\paragraph{1. The integral is an average.}
Take four unnormalised primitive Cartesian Gaussians with positive exponents $\alpha,\beta,\gamma,\delta$, centred on the $x$ axis at $A,B,C,D$, with all their angular quanta along $x$. The first is $(x-A)^a\exp(-\alpha|\mathbf r-\mathbf A|^2)$, and the other three carry the powers $b,c,d$. Atomic units are used, and signed distances are written $X_{AB}=A-B$. Completing the square merges the two exponentials of each pair into one, with
\begin{equation}
p=\alpha+\beta,\quad P=\frac{\alpha A+\beta B}{p},\qquad q=\gamma+\delta,\quad Q=\frac{\gamma C+\delta D}{q}.
\end{equation}
The electron-repulsion integral becomes
\begin{equation}\label{eq:eri}
\begin{split}
[ab|cd]=K\iint &(x_1-A)^a(x_1-B)^b(x_2-C)^c(x_2-D)^d\\
&\times\frac{e^{-p|\mathbf r_1-\mathbf P|^2-q|\mathbf r_2-\mathbf Q|^2}}{r_{12}}\,d^3r_1\,d^3r_2 ,
\end{split}
\end{equation}
where $K=\exp(-\alpha\beta X_{AB}^2/p-\gamma\delta X_{CD}^2/q)$. The weight that multiplies the polynomial is positive. Hence $[ab|cd]$ equals $S=[00|00]$ times the average $\langle\cdot\rangle$ of the polynomial over a probability distribution.

\paragraph{2. The distribution behind the average.}
Insert $1/r_{12}=(2/\sqrt\pi)\int_0^\infty e^{-w^2r_{12}^2}\,dw$. At fixed $w$ the coordinates $x_1,x_2$ are jointly normal, with the quadratic form
\begin{equation}
\mathsf M=\begin{pmatrix}p+w^2&-w^2\\-w^2&q+w^2\end{pmatrix}.
\end{equation}
Their covariance matrix is $\mathsf M^{-1}/2$, and their means solve $\mathsf M(m_1,m_2)^{\mathsf T}=(pP,qQ)^{\mathsf T}$. With $\mu=pq/(p+q)$ and $t^2=w^2/(\mu+w^2)$, the means, variances and covariance are
\begin{equation}\label{eq:normal}
\begin{aligned}
m_1&=P-\frac{\mu t^2}{p}X_{PQ}, & s_1^2&=\frac1{2p}\Bigl(1-\frac{\mu t^2}{p}\Bigr),\\
m_2&=Q+\frac{\mu t^2}{q}X_{PQ}, & s_2^2&=\frac1{2q}\Bigl(1-\frac{\mu t^2}{q}\Bigr),\qquad s_{12}=\frac{t^2}{2(p+q)}.
\end{aligned}
\end{equation}
The six-dimensional integral of the exponential at fixed $w$ is $\pi^3(\det\mathsf M)^{-3/2}e^{-Tt^2}$, with $T=\mu X_{PQ}^2$. Since $\det\mathsf M=pq/(1-t^2)$ and $dw=\sqrt\mu\,(1-t^2)^{-3/2}dt$, the powers of $1-t^2$ cancel. Writing $\langle\cdot\rangle_t$ for the average over the normal distribution \eqref{eq:normal}, we have
\begin{equation}\label{eq:avg}
\langle f\rangle=\frac{\int_0^1\langle f\rangle_t\,e^{-Tt^2}dt}{\int_0^1e^{-Tt^2}dt}.
\end{equation}

\paragraph{3. The size of one factor.}
Define a width and two lengths,
\begin{equation}
\sigma_p=(2p)^{-1/2},\qquad L_A=|X_{PA}|+\sigma_p,\qquad L_B=|X_{PB}|+\sigma_p ,
\end{equation}
and likewise $\sigma_q,L_C,L_D$ from $q$ and $Q$. To show that $L_A$ measures $x_1-A$ in spite of the Coulomb factor, write $\|f\|_n=\langle|f|^n\rangle^{1/n}$. Let $Z$ be a standard normal variable and $g_n=\|Z\|_n$, so that $g_2=1$ and $g_n\ge g_1=\sqrt{2/\pi}>1/2$.

At fixed $t$, $x_1-P$ is distributed as $(m_1-P)+s_1Z$, with $s_1\le\sigma_p$. Because $\mu<p$ and $t\le1$, the shift obeys $|m_1-P|\le\sigma_p\tau$, where $\tau=\sqrt{2T}\,t$. By \eqref{eq:avg}, $\tau$ has the distribution of $|Z|$ with its upper tail cut off, so $\|\tau\|_n\le g_n$. Minkowski's inequality gives $\|x_1-P\|_n\le2g_n\sigma_p$, and then $\|x_1-A\|_n\le|X_{PA}|+2g_n\sigma_p$.

For a lower bound, note that the weight in \eqref{eq:avg} does not increase with $t$, so $\langle t^2\rangle\le1/3$ and $\|x_1-A\|_2^2\ge\langle s_1^2\rangle\ge\frac23\sigma_p^2$. The triangle inequality also gives $|X_{PA}|\le\|x_1-A\|_2+2\sigma_p$. Together these yield $L_A\le(1+3\sqrt{3/2})\|x_1-A\|_2\le5\|x_1-A\|_2$. As the norm does not decrease with $n$,
\begin{equation}\label{eq:lemma}
\tfrac15L_A\le\|x_1-A\|_n\le2g_nL_A ,
\end{equation}
the left inequality for $n\ge2$ and the right one for $n\ge1$. The same argument applies to the other three centres.

\paragraph{4. The natural size of an integral.}
Define the natural size of $[ab|cd]$ as
\begin{equation}\label{eq:size}
N=S\,L_A^aL_B^bL_C^cL_D^d .
\end{equation}
With $n=a+b+c+d\ge1$, H\"older's inequality and \eqref{eq:lemma} give
\begin{equation}\label{eq:holder}
\bigl|[ab|cd]\bigr|\le(2g_n)^nN .
\end{equation}
For even $n$, the left side of \eqref{eq:lemma} shows that $[n0|00]$ is at least $5^{-n}$ times its natural size. Neither constant contains an exponent or a distance. An integral whose polynomial changes sign can lie far below $N$: when all four centres coincide, every integral with odd $n$ vanishes by parity. The scale $N$ stays positive in that case, so errors can be measured against it.

\paragraph{5. What losing digits means.}
A sequence of transfer steps expresses a target $J$, of natural size $N$, as $J=\sum_kh_kJ_k$, where the starting integrals $J_k$ have natural sizes $N_k$. The error premise is that each $J_k$ arrives with an error of either sign and of magnitude at most $uN_k$, and that the transfer arithmetic adds no error of its own. By the triangle inequality the error of $J$ is at most $u\kappa N$, where
\begin{equation}\label{eq:kappa}
\kappa=\frac1N\sum_k|h_k|\,N_k .
\end{equation}
The bound is reached when each error is at its limit and has the sign of $h_k$. Thus $\kappa$ is the worst-case amplification, and $\log_{10}\kappa$ is the number of decimal digits lost on the scale $N$.

If instead each $J_k$ has a relative error of at most $u$, and $J\ne0$, the same argument gives a worst relative error $u\kappa_{\rm rel}$, with
\begin{equation}\label{eq:krel}
\kappa_{\rm rel}=\frac1{|J|}\sum_k|h_kJ_k| .
\end{equation}

\paragraph{6. The horizontal relation, summed.}
The identity $x_1-B=(x_1-A)+X_{AB}$, inserted in \eqref{eq:eri}, is the horizontal recurrence relation (HRR),
\begin{equation}\label{eq:hrr}
[a,b+1|cd]=[a+1,b|cd]+X_{AB}[ab|cd].
\end{equation}
Applying it $b$ times amounts to expanding $(x_1-B)^b$ by the binomial theorem:
\begin{equation}\label{eq:binom}
[ab|cd]=\sum_{k=0}^b\binom bkX_{AB}^{\,b-k}\,[a+k,0|cd].
\end{equation}
The $k$th starting integral has the natural size $SL_A^{a+k}L_C^cL_D^d$. Put $R=|X_{AB}|$. In \eqref{eq:kappa} the common factor $SL_A^aL_C^cL_D^d$ cancels, leaving terms that add up to $(R+L_A)^b$ against a result of size $L_B^b$:
\begin{equation}\label{eq:rho}
\kappa_{\rm HRR}=\rho^{\,b},\qquad
\rho=\frac{R+|X_{PA}|+\sigma_p}{|X_{PB}|+\sigma_p}=1+\frac{2|X_{PA}|}{|X_{PB}|+\sigma_p}.
\end{equation}
The last form uses $R=|X_{PA}|+|X_{PB}|$, which holds because $P$ lies between $A$ and $B$.

For $R\ge\sigma_p$ the numerator of $\rho$ is between one and two times $R+|X_{PA}|$. The denominator is between one and two times the larger of its two terms. The number of digits lost is therefore
\begin{equation}
\log_{10}\kappa_{\rm HRR}\approx b\,\log_{10}\frac{R+|X_{PA}|}{\max(|X_{PB}|,\sigma_p)},
\end{equation}
to within $b\log_{10}2$.

\paragraph{7. Why a tight function on $B$ is the worst case.}
The coefficients of \eqref{eq:binom} contain no exponent; the exponents enter $\rho$ through
\begin{equation}
X_{PA}=-\frac\beta pX_{AB},\qquad X_{PB}=\frac\alpha pX_{AB}
\end{equation}
and through $\sigma_p$. The opposite signs of $X_{PA}$ and $X_{AB}$ are the source of the cancellation. For $Q=P$, for instance, \eqref{eq:normal} gives $[10|00]=SX_{PA}$, and \eqref{eq:hrr} forms $[01|00]=SX_{PB}$ as the sum of $SX_{PA}$ and $SX_{AB}$.

At fixed $\alpha$ and $R>0$, raising $\beta$ increases $|X_{PA}|$ and decreases both $|X_{PB}|$ and $\sigma_p$, so $\rho$ rises monotonically. As $\beta\to\infty$, $|X_{PB}|$ falls as $\beta^{-1}$ and $\sigma_p$ as $\beta^{-1/2}$, whence
\begin{equation}
\rho\simeq2R\sqrt{2\beta}.
\end{equation}
Conversely, dropping $\sigma_p$ from the last form of \eqref{eq:rho} gives $\rho\le1+2\beta/\alpha$. If $A$ is the centre of the tighter function, then $\rho\le3$ at every separation.

\paragraph{8. Rounding inside the horizontal steps.}
For this comment, let each arithmetic operation multiply its result by $1+\epsilon$ with $|\epsilon|\le u$. One step of \eqref{eq:hrr} rounds the difference $X_{AB}$, a product and a sum, so a path through $b$ steps collects at most $3b$ such factors. The $\binom bk$ paths from the $k$th starting integral all have the weight $X_{AB}^{\,b-k}$, so their absolute weights add up to $|h_k|$. The added error is at most $[(1+u)^{3b}-1]\sum_k|h_kJ_k|$. To first order in $u$, \eqref{eq:holder} bounds it by $3b(2g_n)^n\,u\rho^bN$, which depends on exponents and geometry through the same factor $\rho^b$.

\paragraph{9. Where electron transfer comes from.}
Write $I_{i,j}=[i0|j0]$. Shifting both integration variables $x_1$ and $x_2$ by the same amount changes neither $r_{12}$ nor the value of \eqref{eq:eri}. The Gaussian decay allows differentiation with respect to the shift under the integral sign. With $x_1-P=(x_1-A)-X_{PA}$ and $x_2-Q=(x_2-C)-X_{QC}$, the vanishing derivative reads
\begin{equation}
\begin{split}
0={}&iI_{i-1,j}+jI_{i,j-1}-2p\,(I_{i+1,j}-X_{PA}I_{i,j})\\
&-2q\,(I_{i,j+1}-X_{QC}I_{i,j}).
\end{split}
\end{equation}
Solving for $I_{i,j+1}$ gives the electron-transfer relation
\begin{equation}\label{eq:et}
I_{i,j+1}=\Delta I_{i,j}-\eta I_{i+1,j}+v\,(iI_{i-1,j}+jI_{i,j-1}),
\end{equation}
where
\begin{equation}
\eta=\frac pq,\qquad v=\sigma_q^2=\frac1{2q},\qquad \Delta=\eta X_{PA}+X_{QC}.
\end{equation}
Terms with a negative index have zero coefficients and are omitted. Moving $l$ quanta to electron 2 builds $I_{i,l}$ from the starting integrals $I_{k,0}$ with $k\le n=i+l$.

\paragraph{10. The amplification, bounded from both sides.}
Of the four terms in \eqref{eq:et}, the one with $-\eta$ preserves the sum of the indices and the other three lower it. A single path thus leads from $I_{i,l}$ to $I_{n,0}$, and its coefficient is $(-\eta)^l$. Its contribution to \eqref{eq:kappa} is $\eta^lL_A^{i+l}/(L_A^iL_C^l)=\lambda^l$, where
\begin{equation}\label{eq:lambda}
\lambda=\frac{pL_A}{qL_C}=\sqrt{\frac pq}\;\frac{1+|X_{PA}|/\sigma_p}{1+|X_{QC}|/\sigma_q}.
\end{equation}
All contributions to $\kappa$ are non-negative, so $\lambda^l$ is a lower bound.

For the upper bound, let $\varepsilon_{i,j}$ be the magnitude of the error of $I_{i,j}$ divided by $uSL_A^iL_C^j$, so that $\varepsilon_{i,0}\le1$. Errors obey the same linear relation \eqref{eq:et}. The scaled coefficients satisfy $|\Delta|/L_C\le\lambda+1$, $v/(L_AL_C)=\eta\sigma_p^2/(L_AL_C)\le\lambda$ and $v/L_C^2\le1$. Hence
\begin{equation}
\varepsilon_{i,j+1}\le(\lambda+1)\varepsilon_{i,j}+\lambda\varepsilon_{i+1,j}+i\lambda\varepsilon_{i-1,j}+j\varepsilon_{i,j-1}.
\end{equation}
Every step has $i+j+1\le n$, so these coefficients add up to at most $\Lambda=(n+2)\max(1,\lambda)$. Since $\Lambda>1$, induction on $j$ gives $\varepsilon_{i,j}\le\Lambda^j$, and
\begin{equation}\label{eq:bounds}
\lambda^l\le\kappa_{\rm ET}\le\bigl[(n+2)\max(1,\lambda)\bigr]^l .
\end{equation}

\paragraph{11. Why the power is $l/2$, and under which premises.}
Suppose that $p\ge q$, $|X_{PA}|\le\sigma_p$ and $|X_{QC}|\le\sigma_q$. The last fraction in \eqref{eq:lambda} then lies between $1/2$ and $2$, and \eqref{eq:bounds} becomes
\begin{equation}\label{eq:half}
2^{-l}\Bigl(\frac pq\Bigr)^{l/2}\le\kappa_{\rm ET}\le(2n+4)^l\Bigl(\frac pq\Bigr)^{l/2}.
\end{equation}
Up to factors fixed by the indices, electron transfer amplifies errors by $(p/q)^{l/2}$ relative to the natural size of the result. The coefficient $(p/q)^l$ acts on an integral with $l$ extra factors of size $\sigma_p$, while the result has $l$ factors of size $\sigma_q$, and $(\sigma_p/\sigma_q)^l=(p/q)^{-l/2}$ removes half the power. If $P$ lies many widths from $A$, \eqref{eq:lambda} supplies the further factor $1+|X_{PA}|/\sigma_p$ for each quantum.

For two quanta the coefficients follow by inserting \eqref{eq:et} with $j=0$ into \eqref{eq:et} with $j=1$:
\begin{equation}\label{eq:two}
\begin{split}
I_{i,2}={}&\eta^2I_{i+2,0}-2\eta\Delta I_{i+1,0}+\bigl[\Delta^2+v-(2i+1)\eta v\bigr]I_{i,0}\\
&+2iv\Delta I_{i-1,0}+i(i-1)v^2I_{i-2,0}.
\end{split}
\end{equation}
For two one-centre pairs, $\Delta=0$, $L_A=\sigma_p$ and $L_C=\sigma_q$. With $p\ge q$, \eqref{eq:kappa} then gives
\begin{equation}
\kappa_{\rm ET}=\eta+\bigl[(2i+1)\eta-1\bigr]+i(i-1)\eta=(i^2+i+2)\frac pq-1 .
\end{equation}

\paragraph{12. Natural size and actual value differ.}
Let all four centres coincide, so that $T=0$ and $\langle t^2\rangle=1/3$. Equation \eqref{eq:et} gives $I_{1,1}=vS-\eta I_{2,0}$. Each term has the natural size $S/(2q)$ and the target has $S\sigma_p\sigma_q$, so $\kappa=2\sqrt{p/q}$. The value of the target is $S\langle s_{12}\rangle=S/[6(p+q)]$, which makes $\eta I_{2,0}=S/(2q)-S/[6(p+q)]$. Equation \eqref{eq:krel} yields
\begin{equation}
\kappa_{\rm rel}=6\,\frac pq+5 .
\end{equation}
The relative error here grows as the first power of $p/q$, because the value itself falls below the natural size as $p/q$ grows. The square root in \eqref{eq:half} refers to the scale $N$.

\paragraph{13. The two relations in sequence.}
Start from the $I_{k,0}$, transfer up to $c+d$ quanta, and apply the HRR to both pairs, with $n=a+b+c+d$. Each intermediate $I_{i,j}$ has a scaled error of at most $\Lambda^{c+d}$, which the two horizontal stages multiply by at most $\rho_{AB}^b\rho_{CD}^d$; here $\rho_{CD}$ is \eqref{eq:rho} for the second pair. The highest starting integral $I_{n,0}$ is still reached by a single path, with coefficient $(-\eta)^{c+d}$. Therefore
\begin{equation}\label{eq:chain}
\lambda^{c+d}\Bigl(\frac{L_A}{L_B}\Bigr)^b\Bigl(\frac{L_C}{L_D}\Bigr)^d\le\kappa\le\Lambda^{c+d}\rho_{AB}^b\,\rho_{CD}^d .
\end{equation}
The integral \eqref{eq:eri} is unchanged by exchanging the two functions of a pair or by exchanging the pairs. Placing the tighter function of each pair first makes both $\rho$ at most 3. Exchanging the pairs replaces $\lambda$ by $1/\lambda$, so one of the two directions has $\lambda\le1$. With that labelling, $\kappa\le(n+2)^{c+d}\,3^{b+d}$ for all exponents and distances, under the premises of comments 1 and 5.

\paragraph{14. Diffuse $p$ on Na, tight $p$ on Cl.}
The lattice constant of NaCl is 5.64~\AA\ at 300~K (compiled value, Wikipedia). In the rock-salt structure nearest neighbours are half a cube edge apart, so place Na at $x=0$ and Cl at $x=R=5.33$ bohr. Assume model exponents of 0.03 bohr$^{-2}$ for a diffuse $p_x$ function on Na and 300 bohr$^{-2}$ for a tight $p_x$ function on Cl. The numbers below belong to this model.

The target is $J=[11|11]$, with the mixed Na--Cl pair for one electron and the diffuse Na function twice for the other. The mixed pair has the exponent sum 300.03 bohr$^{-2}$ and the width 0.0408 bohr, and its centre lies 0.00053 bohr from Cl. The diffuse pair has the exponent sum 0.06 bohr$^{-2}$ and the width 2.89 bohr. These give $T=1.70$. With the mixed pair assigned to electron 1, Isserlis's theorem for normal moments gives
\begin{equation}
\begin{split}
\langle x_1(x_1-R)x_2^2\rangle_t={}&\bigl[m_1(m_1-R)+s_1^2\bigr](m_2^2+s_2^2)\\
&+2s_{12}m_2(2m_1-R)+2s_{12}^2 .
\end{split}
\end{equation}
Averaging with \eqref{eq:avg} yields $J/S=-0.0169$ bohr$^4$ without any transfer step, while \eqref{eq:size} gives $N/S=1.85$ bohr$^4$. Both are independent of the labelling.

The table compares three labellings. In routes 1 and 2, $J=I_{2,2}+X_{AB}I_{1,2}$, and in route 3, $J=I_{2,2}+X_{CD}I_{2,1}$. Equations \eqref{eq:et} and \eqref{eq:two} supply the coefficients $h_0,\dots,h_4$ of the starting integrals $I_{k,0}$, whose natural sizes are $SL_A^k$. Their values, needed for $\kappa_{\rm rel}$, are $S$ times the averages \eqref{eq:avg} of $1$, $m$, $m^2+s_1^2$, $m^3+3ms_1^2$ and $m^4+6m^2s_1^2+3s_1^4$, with $m=m_1-A$. The column $\rho$ refers to the mixed pair; the one-centre pair has $\rho=1$.

\begin{center}
\begin{tabular}{cccrrrr}
route & $A,B$ & $C,D$ & $\rho$ & $\lambda$ & $\log_{10}\kappa$ & $\log_{10}\kappa_{\rm rel}$\\
\hline
1 & Na, Cl & Na, Na & $259$ & $9301$ & $10.9$ & $13.0$\\
2 & Cl, Na & Na, Na & $1.0002$ & $71.6$ & $4.3$ & $4.9$\\
3 & Na, Na & Cl, Na & $1.0002$ & $0.0140$ & $-1.3$ & $0.5$
\end{tabular}
\end{center}

Route 1 has the tight function on $B$. Its horizontal step, taken by itself, costs $\log_{10}\rho=2.4$ digits. The same choice makes $\lambda$ exceed $\sqrt{p/q}=70.7$ by the factor $1+|X_{PA}|/\sigma_p=132$, and \eqref{eq:chain} confines $\log_{10}\kappa$ between 10.1 and 11.9.

Route 2 has the tight function on $A$, with $|X_{PA}|/\sigma_p=0.013$. The premises of \eqref{eq:half} hold, and the amplification for two transferred quanta is $\kappa=4.03\,p/q$. Route 3 transfers from the diffuse pair to the tight one, so $\lambda<1$; its negative $\log_{10}\kappa$ means that the worst error is smaller than $uN$.

The plot below shows $\kappa$ for the three routes as the exponent on Cl is varied, with the Na exponent held at 0.03 bohr$^{-2}$ and $R=5.33$ bohr. Routes 1 and 2 coincide when the two exponents are equal, but for a tight Cl function route 1 grows as the $5/2$ power of its exponent, like $\lambda^2\rho$ in \eqref{eq:chain}, and route 2 only as the first power, as in \eqref{eq:half}. Route 3 falls below $\kappa=1$, so the tighter the function, the more the labelling matters.

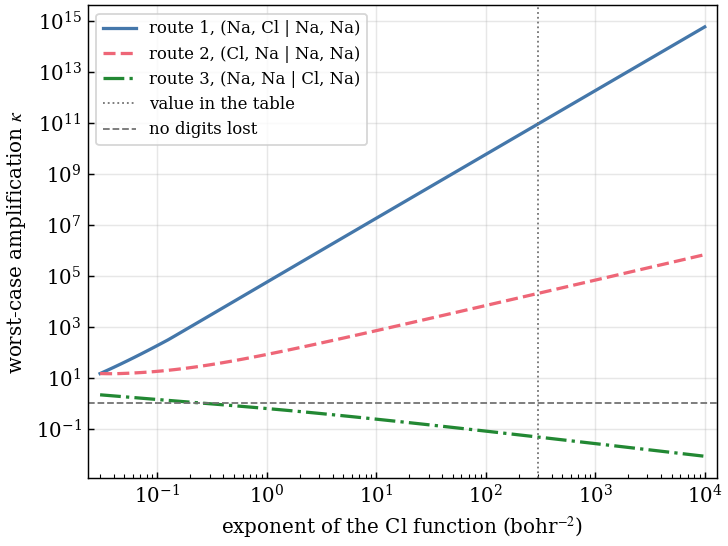

If the starting integrals have relative errors of at most $u=2^{-53}$, the number of correct digits left in $J$ in the worst case is $-\log_{10}(u\kappa_{\rm rel})$. This is 3.0 for route 1, 11.0 for route 2 and 15.4 for route 3.